Countercurrent precursor flow and the near-stoichiometric advantage

Student: A glass plate passes under a TiCl₄ zone of length L, and the gas is sent against the plate's motion. I don't see why the direction should matter. The same plate meets the same gas.

Lecturer: It meets the same gas in a different order, and the rate depends on the product of two quantities that both run down. Let's fix the premises first.

(a) The state is steady in the frame of the deposition head and uniform across the width. The plate enters at x = 0, moves towards +x at speed U and leaves at x = L.
(b) The precursor concentration c, in molecules per volume, is uniform across the height of the gap. Along x the precursor is carried by the gas flow alone, with a constant volumetric flow F > 0 per unit width. In countercurrent operation the gas enters at x = L with concentration c₀ and leaves at x = 0.
(c) The surface takes up at most Ns precursor molecules per area. The fraction θ of this capacity is filled, and θ = 0 at x = 0.
(d) Uptake is irreversible and first order in both partners. The number of molecules taken up per area and time is J = k c (1 − θ), with a constant k in units of velocity. No other process consumes precursor.

Student: I object to (c) already. One TiCl₄ molecule can react with more than one hydroxyl group:

n (–OH) + TiCl₄ → (–O–)ₙTiCl₄₋ₙ + n HCl.

So what is a site?

Lecturer: Ns counts TiCl₄ molecules bound at saturation, not hydroxyl groups. With that definition, filling the fraction dθ on unit area removes Ns dθ molecules from the gas, whatever n is. What n could still affect is the rate law, and (d) fixes that as a premise. We also take the HCl to leave F and k unchanged.

Student: Fine. Now the balances.

Lecturer: Take a slice from x to x + dx, of unit width. The plate carries bound molecules in at the rate Ns U θ(x) and out at the rate Ns U θ(x + dx). The difference is what the slice takes up, J dx. Therefore

Ns U dθ/dx = k c (1 − θ).   (1)

The gas comes from the other side. It brings F c(x + dx) into the slice and takes F c(x) out. The loss is again J dx, so

F dc/dx = k c (1 − θ).   (2)

Student: The sign in (2) looks wrong. Precursor is consumed, so c should fall.

Lecturer: It falls along the gas path, which points towards −x. Seen in the direction of +x, c rises. Both derivatives are therefore positive.

Student: But the plate moves against the gas. Shouldn't the relative velocity appear in (2)?

Lecturer: The slice is fixed to the head, so we need the flux through a plane fixed to the head. If u(z) is the gas speed towards −x at height z, that flux is the integral of u c over the height. Since c doesn't depend on z by premise (b), it equals c times the integral of u, which is c F. Any gas dragged along by the plate is already counted in the net flow F.

Student: Then I have two coupled equations, with one condition at each end: θ(0) = 0 and c(L) = c₀. That isn't an initial value problem.

Lecturer: A conservation law removes the difficulty. Subtract (1) from (2):

d(F c − Ns U θ)/dx = 0.

The bracket is constant. Call the exit coverage q = θ(L). At x = L the bracket has the value F c₀ − Ns U q, so at every x

F c = F c₀ − Ns U (q − θ).

Divide by F c₀ and define

r = Ns U/(F c₀).   (3)

Then

c = c₀ [1 − r (q − θ)].   (4)

The numerator of r is the capacity that the plate brings in per time and width. The denominator is the precursor supplied per time and width. Thus r = 1 is the stoichiometric feed, and r < 1 means excess precursor.

Student: With r = 2 and q = 1, equation (4) gives a negative concentration at x = 0.

Lecturer: So that pair can't occur, and the balances show it. Equation (1) is linear in 1 − θ for a given c(x), and its solution gives

1 − q = exp[−(k/(Ns U)) ∫₀ᴸ c dx] > 0.

Equation (2) is linear in c for a given θ(x), and its solution gives

c(0) = c₀ exp[−(k/F) ∫₀ᴸ (1 − θ) dx] > 0.

By (4), c(0) = c₀ (1 − rq). A finite length therefore requires q < 1 and rq < 1. The second condition says that the plate can't take up all the precursor supplied.

Student: Good. Insert (4) into (1)?

Lecturer: Yes. The result is

dθ/dx = [k c₀/(Ns U)] (1 − θ)(1 − rq + rθ).   (5)

For 0 ≤ θ ≤ q the first bracket is at least 1 − q and the second is at least 1 − rq. Both are positive, so θ increases steadily and can serve as the integration variable. Separate the variables and integrate from the plate's entry to its exit:

Λ ≡ k c₀ L/(Ns U) = ∫₀^q dθ / [(1 − θ)(1 − rq + rθ)].   (6)

Λ is the dimensionless zone length.

Student: The integrand contains q, which is also the upper limit. Is that legitimate?

Lecturer: It is, because q is one fixed number for a given steady state. During the integration it is a constant. Write a = 1 − rq and split the fraction:

1/[(1 − θ)(a + rθ)] = [1/(a + r)] [1/(1 − θ) + r/(a + rθ)].

To check it, put the right side over a common denominator. The numerator becomes (a + rθ) + r(1 − θ) = a + r, which cancels the prefactor. Now integrate the two terms:

∫₀^q dθ/(1 − θ) = ln[1/(1 − q)],
∫₀^q r dθ/(a + rθ) = ln[(a + rq)/a] = ln[1/(1 − rq)],

where the last step uses a + rq = 1. With a + r = 1 + r − rq, the sum is

Λ_ctr = ln{1/[(1 − q)(1 − rq)]} / (1 + r − rq).   (7)

This is the countercurrent law.

Student: You found L for a chosen q. On a machine L is given. Could two coverages belong to the same length?

Lecturer: Differentiate (6) with respect to q, at fixed r. The upper limit contributes its integrand at θ = q, and the parameter inside contributes an integral:

dΛ_ctr/dq = 1/(1 − q) + ∫₀^q r dθ / {(1 − θ)[1 − r(q − θ)]²} > 0.

So Λ_ctr rises strictly with q. It starts from 0 at q = 0. By (7) it grows without bound as q approaches the smaller of 1 and 1/r, because at least one logarithm diverges while the denominator stays positive and finite. Every length L > 0 therefore belongs to one coverage q.

Student: I'd still like to see a profile that obeys (5), not just its integral.

Lecturer: Stop the integration at an intermediate θ and let s = k c₀ x/(Ns U). The same two logarithms give

(a + r) s = ln{(a + rθ)/[a(1 − θ)]}.

With E = exp[(a + r)s] this reads a + rθ = a(1 − θ)E. Collect the terms in θ:

θ = a(E − 1)/(aE + r).   (8)

At s = 0 we have E = 1 and θ = 0. At s = Λ_ctr equation (7) gives E = 1/[(1 − q)a]. Then the numerator of (8) is [1 − a(1 − q)]/(1 − q) and the denominator is [1 + r(1 − q)]/(1 − q). Since 1 − a(1 − q) = q + rq(1 − q) = q[1 + r(1 − q)], the quotient is q, as required.

Student: Now the comparison. Turn the gas round and keep everything else.

Lecturer: In co-flow the gas enters at x = 0 with c₀ and moves with the plate. We keep k, c₀, F, U and Ns, and so r. Equation (1) stays, and the gas balance changes sign: F dc/dx = −k c(1 − θ). Now F c + Ns U θ is constant and equals its entry value F c₀. Hence

c = c₀ (1 − rθ).   (9)

Inserting this into (1) and separating gives

Λ_co = ∫₀^q dθ / [(1 − θ)(1 − rθ)].

For r ≠ 1 the integrand equals [1/(1 − r)] [1/(1 − θ) − r/(1 − rθ)], so

Λ_co = ln[(1 − rq)/(1 − q)] / (1 − r),  r ≠ 1.   (10)

At r = 1 the integrand is 1/(1 − θ)², and

Λ_co = q/(1 − q),  r = 1.   (11)

Student: Both directions consume the same amount of precursor for the same q. The fraction used is rq either way. So perhaps neither direction wins in general, and it depends on r.

Lecturer: The fraction used is indeed the same, but the length isn't. Let f(θ) = 1/(1 − θ) and g(θ) = 1/(1 − rθ). Both increase with θ when r > 0. Co-flow integrates f(θ)g(θ). Countercurrent flow integrates f(θ)g(q − θ), because (4) contains q − θ where (9) contains θ. The difference is

Λ_co − Λ_ctr = ∫₀^q f(θ)[g(θ) − g(q − θ)] dθ.

Replace θ by q − θ to get a second form of the same integral, and take the mean of the two:

Λ_co − Λ_ctr = ½ ∫₀^q [f(θ) − f(q − θ)][g(θ) − g(q − θ)] dθ.   (12)

The two brackets have the same sign, since f and g both increase. They vanish together at θ = q/2 and nowhere else. The integral is therefore positive for every r > 0 and q > 0 with q < 1 and rq < 1. Countercurrent flow needs the shorter zone.

Student: And if r goes to 0?

Lecturer: Then g = 1 and the difference vanishes. Equations (7) and (10) both become ln[1/(1 − q)]. With unlimited precursor the direction has no effect, so your first intuition holds in that limit.

Student: What happens at the stoichiometric feed?

Lecturer: Put r = 1 into (7). The two factors in the logarithm become equal:

Λ_ctr = 2 ln[1/(1 − q)] / (2 − q),  r = 1.   (13)

As q → 1, Λ_ctr divided by ln[1/(1 − q)] tends to 2. For co-flow, (11) shows that (1 − q)Λ_co tends to 1. The countercurrent length grows as a logarithm, and the co-flow length grows as 1/(1 − q).

Student: That's a difference in kind. Where does it come from? The end states are the same: an almost full plate and an almost empty gas.

Lecturer: Look at where the two shortages occur. In co-flow at r = 1, equation (9) gives c/c₀ = 1 − θ. Free sites and precursor run out at the same place, the plate's exit, and the rate falls as (1 − θ)². In countercurrent flow (4) gives c/c₀ = 1 − q + θ. At the plate's exit, where free sites are scarce, the gas is fresh. At the plate's entry, where the gas is depleted, the sites are free. Each shortage enters the rate to the first power at its own end, and each contributes one logarithm. That's the factor 2.

Student: Then r = 1 could be a singular case. Is anything left of the advantage at r < 1?

Lecturer: Hold r < 1 fixed and let q → 1. In (7) the term ln[1/(1 − rq)] tends to the finite value ln[1/(1 − r)], and the denominator tends to 1. So Λ_ctr divided by ln[1/(1 − q)] tends to 1. In (10) the term ln(1 − rq) also stays finite, and the same quotient for Λ_co tends to 1/(1 − r). Therefore

Λ_co/Λ_ctr → 1/(1 − r) as q → 1, with r < 1 fixed.   (14)

Both lengths are now logarithmic, but their ratio tends to a limit that grows without bound as r approaches 1. This is the near-stoichiometric advantage.

Student: My plate runs at r = 0.3. Give me numbers, and tell me which of them are measured.

Lecturer: None are measured. This is a model of TiCl₄ uptake on hydroxylated glass. The conditions set are a temperature of 420 K, a TiCl₄ partial pressure of 100 Pa at the gas inlet, a plate speed of 0.1 m/s and a required exit coverage q = 0.99. The assumed surface parameters are Ns = 2 × 10¹⁸ m⁻² and k = 0.01 m/s.

Treating the precursor as an ideal gas, c₀ = p/(kB T) = 1.72 × 10²² m⁻³, where kB is the Boltzmann constant. Equation (3) then sets the flow per unit width, F = Ns U/(r c₀) = 0.387 cm²/s. The natural length is Ns U/(k c₀) = 1.16 mm.

Equation (7) gives Λ_ctr = 4.943, and so

L_ctr = 5.73 mm.

Equation (10) gives Λ_co = 6.075, and so

L_co = 7.05 mm.

Student: So turning the gas round makes the zone longer by a factor of 1.23. Equation (14) promised 1.43.

Lecturer: Equation (14) is the limit q → 1. At q = 0.99 the finite logarithms still count, and the ratio lies below the limit.

The approach to the limit (14) can be seen by plotting Λ_co/Λ_ctr, from (10) and (7), against r for three fixed exit coverages q. All the curves start from 1 at r = 0, where the direction has no effect, and rise with r. A higher q brings the ratio closer to the limit, but the remaining gap widens as r grows towards the stoichiometric feed.

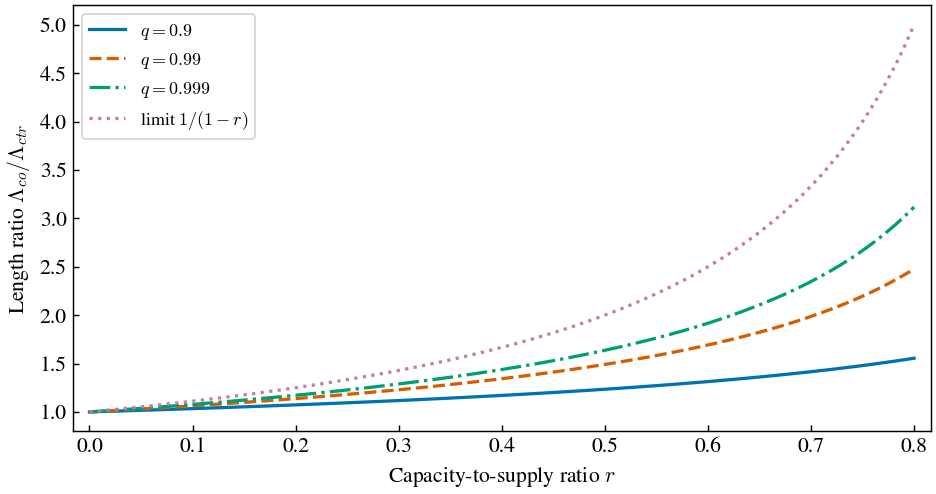

Student: Suppose I build the countercurrent length and then connect the gas the wrong way.

Lecturer: Set Λ_co in (10) equal to the Λ_ctr just found and write G = exp[(1 − r)Λ_ctr]. Then 1 − rq′ = G(1 − q′) for the new coverage q′, which gives q′ = (G − 1)/(G − r) = 0.9778. The unfilled fraction rises from 0.010 to 0.022. In the model, with the same zone, plate speed and feed, the reversed connection leaves 2.22 times as many sites empty.